# How to read an inverse-susceptibility plot

Picture magnetic moments of fixed length $\mu$ on a lattice, free to point anywhere and coupled only to their nearest neighbours. Their preferred ordering pattern is called $Q$. The energy $S(Q)$ measures how strongly the coupling favours it, and $\chi(Q)$ is the response to a weak field with that pattern.

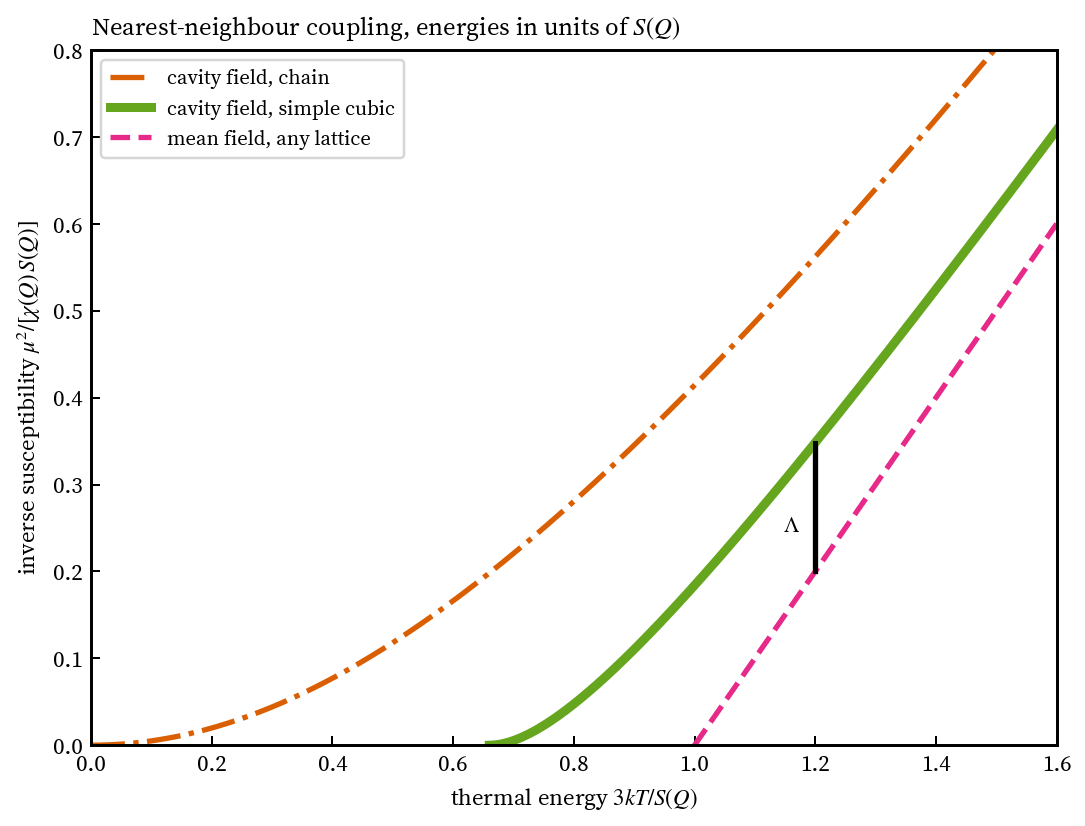

**1. Find the foot.** The vertical axis shows one over the response. Where a curve touches zero, the response is infinite and the disordered state gives way to order. The orange chain gets there only at zero temperature, so it never orders while warm. The green cubic lattice has its foot at a finite temperature. Read that position and call it $f$.

**2. Read the gap.** Each moment aligns its neighbours, and they send a field back. This field always points along the moment itself, so it cannot turn it. Mean-field theory (magenta) counts it anyway; the cavity-field approximation removes it. The black bar $\Lambda$ is the size of that correction, in units of $S(Q)$.

**3. Rescale.** Besides $kT$, the coupling is the only energy here. Doubling it therefore doubles every temperature and every gap, and one green curve serves all such cubic magnets:

$$kT_{\text{order}}=\frac{f\,S(Q)}{3}$$

**Use it on a new case.** A model cubic antiferromagnet, with its coupling calculated from electrons hopping between sites, has $S(Q)=120$ meV. Put in your $f$. You should land near 26 meV, whereas the magenta foot gives 40 meV. A cavity-field calculation with this magnet's full coupling gives 27.2 meV. The small difference arises because its coupling reaches beyond nearest neighbours.

**Now one alone.** Warm the same magnet to $3kT=180$ meV. Find the matching place on the horizontal axis, measure the gap from magenta up to green, and convert it to meV. The full calculation gives 13.2 meV; how close does your ruler come?